# How do I get the quadrupole coupling constant, with sign and error bar, from the J = 1 ← 0 triplet of C¹⁷O?

I have three hyperfine components of the lowest rotational transition of a C¹⁷O model molecule. The readings were made up for an exercise. The assumed nuclear spins are $I$ = 2.5 for oxygen and zero for carbon.

| Frequency (MHz) | Share of total line strength |
|---|---|
| 112358.791 | 0.22 |
| 112359.003 | 0.45 |
| 112360.035 | 0.33 |

Each frequency has an independent standard error of $\sigma$ = 3 kHz. Where does the Casimir function come from, and how do I invert it to find $eQq$? Can the quadrupole interaction explain both gaps by itself?

## Answer

Take a linear rotor in a $^1\Sigma$ state and a single vibrational level, with one nuclear spin. Treat the hyperfine interaction to first order, that is, within each level $J$. Angular momenta are in units of $\hbar$, and $\mathbf F=\mathbf I+\mathbf J$.

**The quadrupole energy**

The interaction is

$$H_Q=\frac16\sum_{ij}Q_{ij}V_{ij},\qquad Q_{ij}=\int\rho\,(3x_ix_j-\delta_{ij}r^2)\,d^3r .$$

Here $\rho$ is the nuclear charge density, and $V_{ij}$ is the traceless tensor of second derivatives, at the nucleus, of the potential of the outside charges. With $Z$ a space-fixed axis and $e>0$, define $eQ=\langle Q_{ZZ}\rangle$ in the state $M_I=I$ and $q_J=\langle V_{ZZ}\rangle$ in the state $M_J=J$.

Both tensors are of second rank. By the triangle rule, the first-order energy therefore vanishes for $I<1$ or $J=0$. Otherwise the Wigner–Eckart theorem makes each tensor proportional to

$$T_{ij}(\mathbf A)=\tfrac32(A_iA_j+A_jA_i)-\delta_{ij}\mathbf A^2,$$

with $\mathbf A=\mathbf I$ or $\mathbf J$. Since $\langle T_{ZZ}\rangle=A({2}A-1)$ for $M_A=A$,

$$Q_{ij}=\frac{eQ\,T_{ij}(\mathbf I)}{I({2}I-1)},\qquad V_{ij}=\frac{q_J\,T_{ij}(\mathbf J)}{J({2}J-1)} .$$

The commutation rules give the contraction

$$\sum_{ij}T_{ij}(\mathbf I)T_{ij}(\mathbf J)=9(\mathbf I\cdot\mathbf J)^2+\tfrac{9}{2}(\mathbf I\cdot\mathbf J)-3I(I+1)J(J+1),$$

and a state of given $F$ has $\mathbf I\cdot\mathbf J=C/2$, where

$$C=F(F+1)-I(I+1)-J(J+1).$$

Let $q$ be the second derivative of the potential along the bond, which makes an angle $\theta$ with $Z$. Axial symmetry gives $V_{ZZ}=q(3\cos^2\theta-1)/2$. The state $M_J=J$ has a probability density proportional to $(\sin^2\theta)^J$, so $\langle\cos^2\theta\rangle=1/({2}J+3)$ and $q_J=-qJ/({2}J+3)$. Collecting the factors,

$$\boxed{E_Q=-eQq\,Y,\qquad Y=\frac{\tfrac34C(C+1)-I(I+1)J(J+1)}{{2}I({2}I-1)({2}J-1)({2}J+3)}}$$

where $Y$ is the Casimir function.

**Assigning the lines**

The $J=0$ level is unsplit, so the triplet maps the $J=1$ level. The dipole operator leaves the nuclear spin alone. Summed over polarizations and equally populated lower states, it reaches each of the 18 upper states with equal strength, so each line has the share $({2}F+1)/18$.

| $F$ | $C/2$ | $Y$ | Share |
|---|---|---|---|
| 3/2 | −7/2 | 7/50 | 2/9 |
| 5/2 | −1 | −4/25 | 1/3 |
| 7/2 | 5/2 | 1/20 | 4/9 |

Your strengths identify the lines, in order of rising frequency, as $F=3/2$, $7/2$ and $5/2$.

**Inverting the frequencies**

Write $\chi=eQq/h$. A pure quadrupole pattern has a lower gap of $9\chi/100$ and an upper gap of $21\chi/100$. Your gaps would then give $\chi$ = 2.36 MHz and 4.91 MHz, respectively.

To allow for this difference, add a magnetic spin–rotation term $hc_I\,\mathbf I\cdot\mathbf J$, which also vanishes for $J=0$. With $\nu_0$ the unsplit frequency,

$$\nu_F=\nu_0-\chi Y_F+\tfrac{1}{2}c_I\,C_F .$$

The table shows that the three columns $1$, $Y_F$ and $C_F/2$ are mutually orthogonal under the weights ${2}F+1$. Projecting the frequencies on each column isolates one parameter:

$$\nu_0=\tfrac19\,(2\nu_{3/2}+3\nu_{5/2}+4\nu_{7/2}),$$

$$\chi=\tfrac{20}{63}\,(-7\nu_{3/2}+12\nu_{5/2}-5\nu_{7/2}),$$

$$c_I=\tfrac{2}{105}\,(-7\nu_{3/2}-3\nu_{5/2}+10\nu_{7/2}).$$

**Carrying the errors through**

Each parameter has the form $p=\sum_F a_F\nu_F$, so its error is $\delta p=\sum_F a_F\,\delta\nu_F$. Independent errors obey $\langle\delta\nu_F\,\delta\nu_{F'}\rangle=\sigma^2\delta_{FF'}$. For two parameters with coefficients $a_F$ and $a'_F$, this gives

$$\operatorname{cov}(p,p')=\sigma^2\sum_F a_Fa'_F .$$

The standard errors are therefore

$$\sigma_{\nu_0}=\tfrac{\sigma}{9}\sqrt{ 29 },\qquad \sigma_\chi=\tfrac{20\sigma}{63}\sqrt{ 218 },\qquad \sigma_{c_I}=\tfrac{2\sigma}{105}\sqrt{ 158 }.$$

For the model molecule, your readings yield:

| Parameter | Value | Standard error | Error divided by $\sigma$ |
|---|---|---|---|
| $\nu_0$ | 112359.2999 MHz | 0.0018 MHz | 0.598 |
| $\chi$ | 4.403 MHz | 0.014 MHz | 4.69 |
| $c_I$ | -30.7 kHz | 0.7 kHz | 0.239 |

The covariance formula gives a correlation coefficient of −0.20 between $\chi$ and $c_I$. A calibration offset common to all three lines shifts $\nu_0$ by that offset and cancels from $\chi$ and $c_I$, because their coefficients sum to zero.

**What this says about your gaps**

The coupling $eQq$ is positive, with the sign fixed by the assignment from the line strengths. The frequencies depend on $Q$ and $q$ through their product, so they do not determine the two separately.

The quadrupole interaction by itself does not fit, since $c_I$ lies 43 standard errors from zero. Although $|c_I|$ is less than a hundredth of $\chi$, the single-gap estimates amplify it:

$$\tfrac{100}{9}(\nu_{7/2}-\nu_{3/2})=\chi+\tfrac{200}{3}c_I,\qquad \tfrac{100}{21}(\nu_{5/2}-\nu_{7/2})=\chi-\tfrac{50}{3}c_I .$$

With $c_I$ negative, the lower gap underestimates $\chi$ and the upper gap overestimates it. The three-line combination cancels $c_I$ and gives $eQq/h$ = **4.403 ± 0.014 MHz**.

The lower and upper gaps are compared in the plot through the $\chi$ that each implies for a trial value of $c_I$, with the three frequencies held at your readings. For a pure quadrupole interaction, $c_I=0$, they disagree, giving 2.36 MHz and 4.91 MHz. The lower-gap estimate changes four times as fast with $c_I$ and in the opposite direction, and the two lines cross at the three-line result, $c_I$ = -30.7 kHz and $\chi$ = 4.403 MHz.

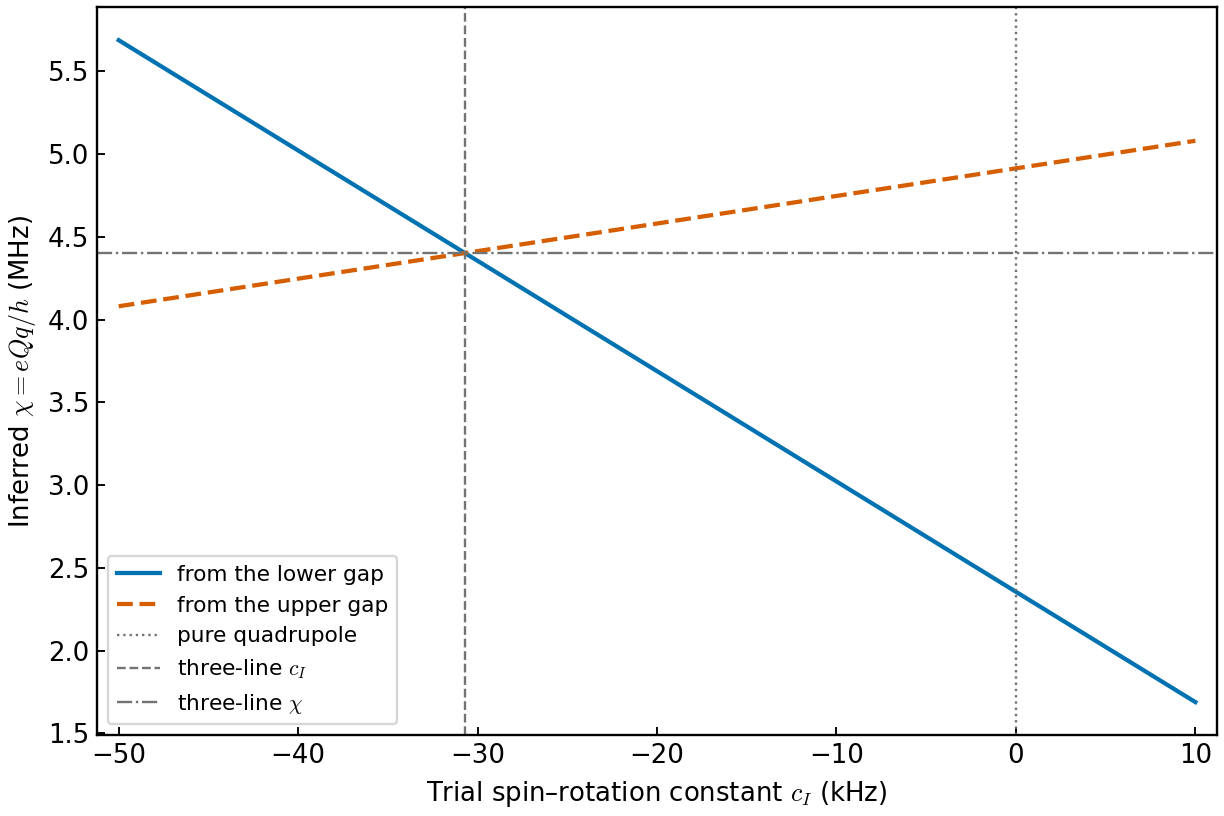

